\section*{Question}

\textbf{How does a conservation law bound the error of a spin measurement?}

I want to measure $S_x$ of the electron spin of an NV centre, with a few $^{13}$C nuclear spins as the apparatus. My model keeps two adjacent electron sublevels as a spin $1/2$, treats each nucleus as a spin $1/2$, and allows any coupling that conserves the total angular momentum along $z$. Since $S_x$ does not commute with $S_z$, I expect the Wigner--Araki--Yanase (WAY) theorem to forbid a perfect measurement.

What is Ozawa's quantitative form of this statement, and why does the variance of the apparatus appear in it? Can it be derived in two different ways, and what does each derivation assume? Does it follow that I should prepare the nuclei with the largest possible variance?

\section*{Answer}

The first derivation below uses a commutator and the positivity of a norm. The second splits the state into sectors of the conserved quantity and solves a least-squares problem for ordinary probabilities. It gives a stronger intermediate inequality, which decides your last question.

\subsection*{Conventions and statement}

The system and the apparatus have finite-dimensional Hilbert spaces. An operator of either one also stands for its tensor product with the identity of the other. They start in the normalised product state $\Psi=\psi\otimes\xi$. Brackets $\langle X\rangle$ denote expectation values in this initial state, $\operatorname{Var}X=\langle X^2\rangle-\langle X\rangle^2$, and inner products are antilinear in the first argument.

A measurement of a Hermitian system operator $A$ consists of a unitary interaction $U$, followed by a projective measurement of a Hermitian apparatus operator $M$, the pointer. By the Born rule the readings are distributed like the observable $Q=U^\dagger MU$ in the state $\Psi$. The noise operator $N$ and the root-mean-square noise $\epsilon(A)$ are defined by
\begin{equation}
N=Q-A,\qquad \epsilon(A)^2=\langle N^2\rangle=\|N\Psi\|^2 .
\label{eq:noise}
\end{equation}
If $\psi$ is an eigenvector of $A$, then $\epsilon^2$ is the mean squared deviation of the reading from the eigenvalue.

Let $L_1$ and $L_2$ be Hermitian operators of the system and the apparatus, and let $L=L_1+L_2$. The two premises are
\begin{equation}
[U,L]=0,\qquad [M,L_2]=0 .
\label{eq:premises}
\end{equation}
The first is the conservation law. The second is the Yanase condition: the pointer is compatible with the apparatus's share of the conserved quantity. Ozawa's bound states that
\begin{equation}
\epsilon(A)^2\ \ge\ \frac{|\langle[A,L_1]\rangle|^2}{4\operatorname{Var}L_1+4\operatorname{Var}L_2}.
\label{eq:ozawa}
\end{equation}
I take the denominator to be positive. If it vanishes, $\psi$ is an eigenvector of $L_1$ and the numerator vanishes too. The commutator of two Hermitian operators is anti-Hermitian, so the abbreviation
\begin{equation}
C=i\langle[A,L_1]\rangle
\end{equation}
is a real number, and the numerator of \eqref{eq:ozawa} is $C^2$.

For your spins I adopt the two-level description and the conservation law as assumptions, so the spin results are those of this model. Let $\mathbf J$ be the sum of the nuclear spins in units of $\hbar$. Then
\begin{equation}
A=S_x,\qquad L_1=S_z,\qquad L_2=\hbar J_z,\qquad m=L_2/\hbar ,
\end{equation}
where $m$ also labels the eigenvalues of $J_z$. A constant offset of $L_1$, due to the choice of the two sublevels, changes neither the commutator nor the variance. The electron is prepared along $+y$:
\begin{equation}
\psi=\frac{|{\uparrow}\rangle+i|{\downarrow}\rangle}{\sqrt2},\qquad
S_x\psi=\frac{\hbar}{2}\,\frac{i|{\uparrow}\rangle+|{\downarrow}\rangle}{\sqrt2}.
\label{eq:psi}
\end{equation}

\subsection*{First derivation: the commutator of the noise}

Conservation means $L=U^\dagger LU$. The pointer commutes with $L_1$ because the two act on different factors. Hence
\begin{equation}
[Q,L]=U^\dagger[M,L]U=U^\dagger[M,L_2]U=0 ,
\label{eq:QL}
\end{equation}
where the last step is the Yanase condition. Likewise $A$ commutes with $L_2$, so
\begin{equation}
[N,L]=-[A,L_1].
\label{eq:NL}
\end{equation}
The right side contains neither $U$ nor $M$: every measurement that obeys \eqref{eq:premises} has a noise operator with this same commutator.

Put $\delta L=L-\langle L\rangle$ and let $t$ be real. A squared norm is non-negative, and expanding one with the help of \eqref{eq:NL} gives
\begin{equation}
\begin{aligned}
0\le\|(N+it\,\delta L)\Psi\|^2
&=\langle N^2\rangle+it\langle[N,L]\rangle+t^2\operatorname{Var}L\\
&=\epsilon^2-tC+t^2\operatorname{Var}L .
\end{aligned}
\label{eq:quadratic}
\end{equation}
This quadratic in $t$ is smallest at
\begin{equation}
t_0=\frac{C}{2\operatorname{Var}L},
\label{eq:t0}
\end{equation}
and inserting that value yields
\begin{equation}
\epsilon^2\ge\frac{C^2}{4\operatorname{Var}L}.
\label{eq:total}
\end{equation}
This is Robertson's uncertainty relation for $N$ and $L$, with $\langle N^2\rangle$ in place of $\operatorname{Var}N$. Equality holds if and only if $N\Psi=-it_0\,\delta L\,\Psi$, since that is the condition for the norm in \eqref{eq:quadratic} to vanish.

In a product state $\langle L_1L_2\rangle=\langle L_1\rangle\langle L_2\rangle$. The cross term in the variance therefore cancels, $\operatorname{Var}L=\operatorname{Var}L_1+\operatorname{Var}L_2$, and \eqref{eq:total} becomes \eqref{eq:ozawa}.

For the spin, $[S_x,S_z]=-i\hbar S_y$ and $\langle S_y\rangle=\hbar/2$, so $C=\hbar^2/2$. Also $\operatorname{Var}S_z=\hbar^2/4$ and $\operatorname{Var}L_2=\hbar^2\operatorname{Var}m$. Thus
\begin{equation}
\epsilon(S_x)^2\ \ge\ \frac{\hbar^4/4}{\hbar^2+4\hbar^2\operatorname{Var}m}
=\frac{\hbar^2}{4(1+4\operatorname{Var}m)}.
\label{eq:spin}
\end{equation}

\subsection*{Second derivation: sectors and least squares}

\textbf{Splitting the noise.} Let $\ell_k$ be the distinct eigenvalues of $L$, and let $P_k$ project on the corresponding eigenspaces, the sectors. A sector is spanned by products of eigenvectors of $L_1$ and $L_2$ whose eigenvalues add up to $\ell_k$. By the Yanase condition $M$ maps each eigenspace of $L_2$ into itself, so it maps each sector into itself. By conservation $U$ and $U^\dagger$ do the same. Hence $Q$ consists of one Hermitian block for each sector.

Define
\begin{equation}
\Psi_k=P_k\Psi,\qquad \Phi_k=P_kA\Psi,\qquad p_k=\|\Psi_k\|^2 .
\end{equation}
Here $p_k$ is the Born probability of finding $L=\ell_k$ in the initial state. The sectors are orthogonal, so Pythagoras' theorem turns \eqref{eq:noise} into
\begin{equation}
\epsilon^2=\sum_k\|Q\Psi_k-\Phi_k\|^2 .
\label{eq:split}
\end{equation}
In each sector, then, a Hermitian block has to carry $\Psi_k$ as close as it can to the target $\Phi_k$.

\textbf{What a Hermitian block cannot fit.} Write the overlap with the target as
\begin{equation}
\langle\Psi_k|\Phi_k\rangle=\langle P_kA\rangle=a_k+ib_k ,
\end{equation}
with $a_k$ and $b_k$ real. The number $\langle\Psi_k|Q\Psi_k\rangle$ is real, so no choice of $Q$ can match the imaginary part $b_k$. A vector is at least as long as its projection on the unit vector $\Psi_k/\sqrt{p_k}$. For $p_k>0$ this gives
\begin{equation}
\|Q\Psi_k-\Phi_k\|^2\ \ge\
\frac{\bigl(\langle\Psi_k|Q\Psi_k\rangle-a_k\bigr)^2+b_k^2}{p_k}\ \ge\ \frac{b_k^2}{p_k}.
\end{equation}
Sectors with $p_k=0$ have $b_k=0$ and contribute non-negative terms to \eqref{eq:split}; they are omitted from the sums that follow. Adding the rest gives the \emph{sector bound}
\begin{equation}
\epsilon^2\ \ge\ B,\qquad B=\sum_k\frac{b_k^2}{p_k}.
\label{eq:sector}
\end{equation}

\textbf{Two sum rules.} From $\sum_kP_k=1$ and $\sum_k\ell_kP_k=L$ we obtain
\begin{equation}
\sum_kb_k=\operatorname{Im}\langle A\rangle=0,\qquad
\sum_k\ell_kb_k=\operatorname{Im}\langle LA\rangle=\frac{\langle[L_1,A]\rangle}{2i}=\frac C2 .
\label{eq:sumrules}
\end{equation}
Regard $\ell_k$ and $w_k=b_k/p_k$ as two classical random variables with the probabilities $p_k$. By \eqref{eq:sector} and \eqref{eq:sumrules}, $w$ has mean zero, variance $B$, and covariance $C/2$ with $\ell$.

\textbf{Linear regression.} Let $\bar\ell$ and $\operatorname{Var}\ell$ be the mean and variance of $\ell$. The least-squares line for $w$ against $\ell$ has the slope $s=(C/2)/\operatorname{Var}\ell$, covariance divided by variance. Its mean squared residual is
\begin{equation}
\sum_kp_k\bigl[w_k-s(\ell_k-\bar\ell)\bigr]^2=B-sC+s^2\operatorname{Var}\ell=B-\frac{C^2}{4\operatorname{Var}\ell}.
\label{eq:regression}
\end{equation}
The left side is non-negative, so
\begin{equation}
\epsilon^2\ \ge\ B\ \ge\ \frac{C^2}{4\operatorname{Var}\ell}.
\label{eq:chain}
\end{equation}
In a product state the outcomes of $L_1$ and $L_2$ are independent random variables, and $\ell$ is their sum. Thus $\operatorname{Var}\ell=\operatorname{Var}L_1+\operatorname{Var}L_2$, and \eqref{eq:ozawa} follows again. The two lower bounds in \eqref{eq:chain} coincide when the points $(\ell_k,w_k)$ lie on a straight line.

This shows why the variance of the apparatus appears. The system alone fixes the covariance $C/2$. A wider distribution of $\ell$ allows that covariance to be produced by smaller values of $w$, and the mean square of $w$ is a part of the noise that no pointer can remove.

\textbf{The spin.} Decompose $\xi=\sum_m\xi_m$ into its components in the eigenspaces of $J_z$. Put $q_m=\|\xi_m\|^2$, with $\xi_m=0$ outside the spectrum, and label the sectors by $\ell_k=\hbar k$. From \eqref{eq:psi},
\begin{equation}
\begin{aligned}
\Psi_k&=\frac{1}{\sqrt2}\bigl(|{\uparrow}\rangle\,\xi_{k-1/2}+i|{\downarrow}\rangle\,\xi_{k+1/2}\bigr),\\
\Phi_k&=\frac{\hbar}{2\sqrt2}\bigl(i|{\uparrow}\rangle\,\xi_{k-1/2}+|{\downarrow}\rangle\,\xi_{k+1/2}\bigr).
\end{aligned}
\end{equation}
The inner products are
\begin{equation}
p_k=\frac{q_{k-1/2}+q_{k+1/2}}{2},\qquad
b_k=\frac{\hbar}{4}\bigl(q_{k-1/2}-q_{k+1/2}\bigr),
\label{eq:pb}
\end{equation}
so the sector bound reads
\begin{equation}
\epsilon(S_x)^2\ \ge\ B=\frac{\hbar^2}{8}\sum_k
\frac{\bigl(q_{k-1/2}-q_{k+1/2}\bigr)^2}{q_{k-1/2}+q_{k+1/2}} .
\label{eq:spinsector}
\end{equation}
In $\sum_k\hbar k\,b_k$ each $q_m$ occurs twice, with the combined weight $(\hbar^2/4)[(m+1/2)-(m-1/2)]=\hbar^2/4$. The covariance is therefore $\hbar^2/4$. With $\operatorname{Var}\ell=\hbar^2(1/4+\operatorname{Var}m)$, the chain \eqref{eq:chain} reproduces \eqref{eq:spin}.

\subsection*{What each route assumes}

\textbf{Common premises.} Both routes use the definition \eqref{eq:noise}, a Hermitian pointer and an additive $L$. Neither requires the readings to be unbiased, the measurement to be repeatable, or $M$ to have the eigenvalues of $A$. In both, the product form of the state enters the general bound at the last step, where the variances are added. For a correlated initial state, \eqref{eq:total} and \eqref{eq:chain} hold with the variance of the total $L$.

\textbf{The first route} needs no spectral decomposition. It uses the premises \eqref{eq:premises} through a single number, by requiring $\langle[Q,L]\rangle=0$ in the given state. It extends directly to a density operator $\rho$, with $\epsilon^2=\operatorname{Tr}\rho N^2$, because $\operatorname{Tr}\rho X^\dagger X\ge0$ for $X=N+it\,\delta L$.

It also shows what the Yanase condition contributes. If conservation is kept and that condition is dropped, the last step of \eqref{eq:QL} is unavailable, and the same quadratic gives
\begin{equation}
\epsilon^2\ \ge\ \frac{\bigl|\langle U^\dagger[M,L_2]U\rangle-\langle[A,L_1]\rangle\bigr|^2}{4\operatorname{Var}L}.
\end{equation}
The two terms in the numerator can cancel. Take one nucleus, let $U$ exchange the electron and nuclear states, and choose $M=\hbar J_x$. The exchange conserves $L$, yet $Q=S_x$ and $\epsilon=0$. Conservation without the Yanase condition therefore does not imply \eqref{eq:ozawa}.

\textbf{The second route} needs the spectral projectors of $L$ and a state vector. A mixed product state is covered by purifying each factor with an auxiliary system on which all the operators act as the identity. The route uses the premises \eqref{eq:premises} by requiring $\operatorname{Im}\langle P_kQ\rangle=0$ in each sector separately. Since
\begin{equation}
\langle[L,Q]\rangle=2i\sum_k\ell_k\operatorname{Im}\langle P_kQ\rangle ,
\end{equation}
the requirement of the first route is one weighted sum of these conditions. The second route thus uses more of the premises, and in return it gives the bound $B$, which for the spin depends on the whole distribution $q_m$.

\subsection*{Which nuclear state to prepare}

\textbf{Uncorrelated nuclei.} For $n$ nuclei in a product state the variances add, and each nucleus contributes at most $1/4$ to $\operatorname{Var}m$. Then \eqref{eq:spin} gives
\begin{equation}
\epsilon(S_x)^2\ge\frac{\hbar^2}{4(n+1)} .
\label{eq:product}
\end{equation}
The value $\operatorname{Var}m=n/4$ is reached with all nuclei along $+x$, for which $q_m=\binom{n}{n/2+m}/2^n$. Inserting this in \eqref{eq:pb} gives $w_k=\hbar k/(n+1)$. That is a straight line, so $B$ equals the right side of \eqref{eq:product}.

This noise can be attained. Consider
\begin{equation}
Q_0=\frac{2}{n+1}\,(S_xJ_x+S_yJ_y),
\end{equation}
which is invariant under joint rotations about $z$ and so commutes with $L$. Because $J_x\xi=(n/2)\xi$,
\begin{equation}
(Q_0-S_x)\Psi=\frac{-(S_x\psi)\otimes\xi+2(S_y\psi)\otimes(J_y\xi)}{n+1}.
\end{equation}
The two terms are orthogonal, since $\langle J_y\rangle=0$. With $\langle J_y^2\rangle=n/4$ and $S_x^2=S_y^2=\hbar^2/4$, the squared norm is
\begin{equation}
\frac{\hbar^2/4+n\hbar^2/4}{(n+1)^2}=\frac{\hbar^2}{4(n+1)}
\end{equation}
for every electron state $\psi$.

To realise $Q_0$ with an admissible pointer, write $Q_0=\sum_{j=1}^r\lambda_j\Pi_j$, with distinct eigenvalues $\lambda_j$ and projectors $\Pi_j$. Add a register of $r$ further nuclei, whose angular momentum is included in $L_2$. Let $|j\rangle$ be the register state with spin $j$ up and the others down, and start in $|1\rangle$. This state has a sharp $z$ component and leaves $\operatorname{Var}m$ unchanged. Let $W_j$ exchange register spins $1$ and $j$, with $W_1$ the identity, and set
\begin{equation}
U=\sum_j\Pi_j\otimes W_j,\qquad M=\sum_j\lambda_j|j\rangle\langle j| .
\end{equation}
The $\Pi_j$ and $W_j$ conserve angular momentum along $z$, and all the $|j\rangle$ have the same $z$ component, so both premises \eqref{eq:premises} hold. Moreover $U^\dagger MU(\Psi\otimes|1\rangle)=(Q_0\Psi)\otimes|1\rangle$. For the electron along $y$ this apparatus makes \eqref{eq:spin} an equality, so the factor $4$ in \eqref{eq:ozawa} cannot be lowered.

For $n=1$ the eigenvalues of $Q_0$ are $0$ and $\pm\hbar/2$. One nucleus along $x$ and three register nuclei then give $\epsilon^2=\hbar^2/8$. A target of $\epsilon/\hbar$ = 0.1 requires $\operatorname{Var}m$ of at least 6.0, which takes 24 nuclei along $x$ in addition to the register.

\textbf{The largest variance.} Since $|m|\le n/2$, the variance is at most $n^2/4$. The cat state, an equal superposition of all nuclei up and all nuclei down, has this value, and \eqref{eq:spin} becomes $\epsilon^2\ge\hbar^2/(4+4n^2)$. For $n\ge2$, however, its two occupied values of $m$ are not neighbours. Four sectors then contribute $1/2$ each to the sum in \eqref{eq:spinsector}, and $B=\hbar^2/4$. The pointer $M=0$, which reads zero whatever the electron does, already achieves this noise.

Does a larger variance always allow a smaller noise? The plot shows both lower bounds on $\epsilon(S_x)/\hbar$ for the electron along $y$ and two nuclei in a pure state with $q_{\pm1}=\frac12\operatorname{Var}m$ and $q_0=1-\operatorname{Var}m$. Ozawa's bound \eqref{eq:spin} falls steadily, whereas the sector bound \eqref{eq:spinsector} touches it at $\operatorname{Var}m=1/2$, the value for nuclei along $x$, passes through a minimum slightly beyond, and climbs back to $1/2$ at the cat state, where $\operatorname{Var}m=1$.

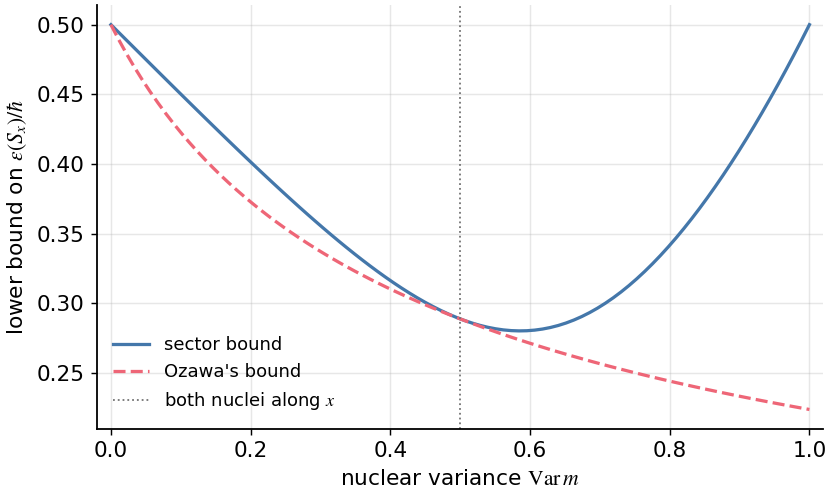

The table lists the lower bounds on $\epsilon(S_x)/\hbar$.

\begin{center}
\begin{tabular}{cccc}
\hline
$n$ & along $x$, either bound & cat state, bound \eqref{eq:spin} & cat state, bound \eqref{eq:spinsector}\\
\hline
2 & 0.289 & 0.224 & 0.500\\
3 & 0.250 & 0.158 & 0.500\\
4 & 0.224 & 0.121 & 0.500\\
5 & 0.204 & 0.098 & 0.500\\
\hline
\end{tabular}
\end{center}

\textbf{Unpolarised nuclei.} The fully mixed state has $\operatorname{Var}m=n/4$, like the state along $x$. But $\epsilon^2$ is linear in the nuclear density operator, and this state is a mixture of eigenstates of $m$. Applying \eqref{eq:spin} to each of them, with zero variance, gives $\epsilon^2\ge\hbar^2/4$ for the mixture.

A large variance is therefore necessary for small noise, but it is not sufficient. With the electron along $y$, unpolarised nuclei and cat states with $n\ge2$ cannot bring $\epsilon$ below $\hbar/2$. Nuclei along $x$, which are in a coherent superposition of neighbouring values of $m$, reach $\hbar/(2\sqrt{n+1})$ when combined with the register.